Appendix: Flat-field condition of the Dyson catadioptric relay

A concentric 1:1 relay made of a plano-convex lens (index n, radius r), traversed twice, and a concave mirror of radius R has zero Petzval curvature when R = n r/(n − 1). The derivation first obtains this from the Petzval theorem, then confirms it by following rays through the relay without a small-angle approximation.

1. Premises and conventions

The optical axis is z, and z increases from the lens towards the mirror. The plane face of the lens lies in z = 0. Its intersection with the axis is the point C. The convex lens surface is part of the sphere of radius r about C, and the mirror is part of the sphere of radius R about C, with R > r. The lens has index n > 1, and the gap between lens and mirror has index 1. All surfaces are ideal, and light follows the laws of geometrical optics.

Object and image touch the plane face. Object and image distances are counted in a medium of index n, continued across z = 0 where a focus has negative z. The plane face has zero curvature and adds nothing to the Petzval sum.

The letters r and R denote positive lengths. In the Petzval sum a surface has the signed radius ρ = (z of its centre) − (z of its vertex). This gives −r for the lens surface and −R for the mirror. The index is counted as negative while light travels towards negative z.

2. Petzval sum

For a flat object and a rotationally symmetric system of spherical surfaces, the Petzval theorem of third-order aberration theory gives the curvature κ of the Petzval surface in the last medium:

κ/n_last = Σ (1/ρ_j) (1/n_j' − 1/n_j).   (1)

Here n_j is the signed index of the medium before surface j, and n_j' is that of the medium after it. The light meets three curved surfaces in turn:

• lens surface, outward: ρ = −r, index n to 1, term −(1/r)(1 − 1/n) = −(n − 1)/(n r);
• mirror: ρ = −R, index 1 to −1, term −(1/R)(−1 − 1) = 2/R;
• lens surface, return: ρ = −r, index −1 to −n, term −(1/r)(−1/n + 1) = −(n − 1)/(n r).

The two passes through the lens surface contribute equally, and the mirror contributes with the opposite sign. With the abbreviation

K = (n − 1)/r − n/R   (2)

the sum is −2K/n. The last medium has the signed index −n, so (1) gives

κ = (−n)(−2K/n) = 2K.   (3)

At image height h the Petzval surface therefore has the sag

z_P = κh²/2 = K h².   (4)

The curvature vanishes if and only if K = 0, that is, (n − 1)/r = n/R. Solving for the mirror radius gives

R = n r/(n − 1).   (5)

Since n/(n − 1) > 1, this radius satisfies the premise R > r. The air gap on the axis is R − r = r/(n − 1). By (2), K increases with R. A larger mirror radius than (5) bends the Petzval surface towards the mirror, and a smaller one bends it away from the mirror.

3. Rays from an off-axis point

Let P be an object point in the plane z = 0 at distance h > 0 from C, and let y be the coordinate along the line CP, with y = h at P. A ray from P and the point C span a plane that contains CP. At each curved surface the normal passes through C and lies in this plane, so refraction and reflection keep the ray in it. The problem is thus two-dimensional for every ray from P.

In this plane let u be the coordinate perpendicular to CP, positive on the mirror side. A ray direction has the components (cos θ, sin θ) along (u, y). The signed distance of the ray from C is

p = u sin θ − y cos θ.   (6)

At P, u = 0 and y = h, so p = −h cos θ.

Where a ray meets a sphere of radius s about C, it makes an angle a with the outward normal, and sin a = p/s. Snell's law at the lens surface reads n sin i = sin i'. It turns the signed distance p in the lens into n p in air. Reflection reverses the radial component of the direction and keeps the tangential one, so n p is unchanged at the mirror. On the return through the lens surface the distance becomes p again.

Define the angles

i = arcsin(p/r), i' = arcsin(n p/r), m = arcsin(n p/R).

They are real if n h < r, because |p| ≤ h and R > r. The direction angle changes as follows:

• On leaving the lens, the angle to the outward normal changes from i to i', so θ increases by i' − i.
• At the mirror, this angle changes from m to π − m, so θ increases by π − 2m.
• On re-entry, it changes from π − i' to π − i, so θ increases by i' − i.

The final direction angle is therefore

θ' = θ + π + 2Δ(p), with Δ(p) = arcsin(n p/r) − arcsin(p/r) − arcsin(n p/R).   (7)

The returning ray meets the line CP where u = 0. Equation (6) then gives −y' cos θ' = p. Inserting p = −h cos θ and cos θ' = −cos(θ + 2Δ) yields

y' = −h cos θ/cos(θ + 2Δ).   (8)

This holds for rays that meet the used parts of the surfaces and have |θ + 2Δ| < π/2. As h tends to zero, Δ tends to zero and y'/h tends to −1, which is the 1:1 inverted image.

4. Flatness seen in the rays

The expansion arcsin x = x + x³/6 + … applied to (7) gives

Δ(p) = K p + (1/6)[(n³ − 1)/r³ − n³/R³] p³ + ….   (9)

The coefficient of the linear term is the K of (2). To second order in h, equation (8) becomes y' = −h(1 + 2Δ tan θ) with Δ = −K h cos θ, hence

y' = −h + 2K h² sin θ + ….   (10)

The term in h² is a blur, since it depends on the ray angle θ. It vanishes for all θ when K = 0.

The foci of a narrow pencil about θ = 0 connect this blur with the Petzval surface. Rotation of the ray θ = 0 about CP produces the neighbouring sagittal rays. All of them cross CP at the same point y'(0), so the sagittal focus lies at

z_S = 0   (11)

for every R.

For the tangential focus take the plane containing the optical axis, where u = z. A returning ray is the line y = y'(θ) + z tan(θ + 2Δ). Neighbouring rays intersect where the derivative of y with respect to θ vanishes. At θ = 0 the derivative of p = −h cos θ is zero, so Δ is stationary. With Δ₀ = Δ(−h) the two derivatives are

dy'/dθ = −h sin(2Δ₀)/cos²(2Δ₀),
d tan(θ + 2Δ)/dθ = 1/cos²(2Δ₀).

Their ratio gives z_T = h sin(2Δ₀). Because Δ is an odd function,

z_T = −h sin[2Δ(h)] = −2K h² + ….   (12)

Third-order theory relates the three image surfaces by z_T − z_P = 3(z_S − z_P), or z_P = (3z_S − z_T)/2. Inserting (11) and (12) gives z_P = K h², in agreement with (4). At K = 0 the sagittal, tangential and Petzval surfaces all coincide with the plane z = 0 to order h².

5. Two consequences of the condition

First, the mirror lies at the pupil of a telecentric relay. A ray that leaves P with θ = 0 has the signed distance −n h from C in air and the direction angle −[arcsin(n h/r) − arcsin(h/r)]. By (6) it crosses the optical axis at

z = n h/sin[arcsin(n h/r) − arcsin(h/r)].

As h tends to zero, this distance tends to n r/(n − 1), which is the radius (5). Paraxial chief rays normal to the object plane therefore cross the axis at the mirror vertex.

Second, the leading residual error follows from the cubic term of (9). Condition (5) gives n³/R³ = (n − 1)³/r³, and

(n³ − 1) − (n − 1)³ = (n − 1)[(n² + n + 1) − (n² − 2n + 1)] = 3n(n − 1).

Thus Δ(p) = n(n − 1)p³/(2r³) + …, and (8) and (12) become

y' = −h + n(n − 1)(h⁴/r³) cos²θ sin θ + …,   (13)
z_T = −n(n − 1)h⁴/r³ + ….   (14)

The flat-field condition removes the quadratic tangential sag and leaves a quartic one. The sagittal focus remains in the plane by (11).

6. Numerical illustration

Consider a model of a sapphire relay at a wavelength of 365 nm. The ordinary wave is kept on both passes, so the lens acts as an isotropic medium with the ordinary index. This index is assumed to be n = 1.8, and the results below belong to the model with this value. The lens radius is r = 100 mm, and the object point lies at h = 10 mm.

Equation (5) gives the mirror radius

R = n r/(n − 1) = 225 mm

and the axial air gap

R − r = 125 mm.

The requirement n h < r is met, since n h = 18 mm. In (4) the two passes through the lens surface contribute a Petzval sag of (n − 1)h²/r = 0.800 mm, and the mirror contributes −n h²/R = −0.800 mm. Their sum is zero.

The tangential focus of the pencil about θ = 0 follows from the full expression in (12):

z_T = −h sin[2Δ(h)] = −0.0147 mm.

The leading term (14) gives −0.0144 mm. With the mirror radius R = 225 mm, the model relay has zero Petzval curvature.

Object height h is varied in the figure, which shows the tangential focus z_T from the full expression in (12) for mirror radii of 220, 225 and 230 mm, with n = 1.8 and r = 100 mm held fixed. At the flat-field radius the focus stays closest to the plane z = 0 and departs from it only through the quartic residual. The smaller mirror radius moves the focus to positive z, and the larger one moves it to negative z.

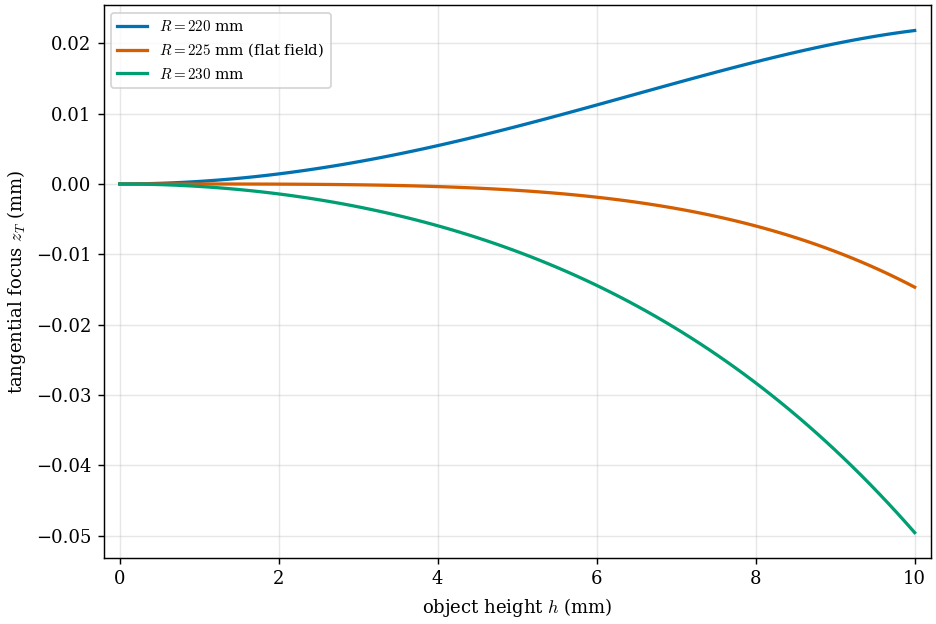

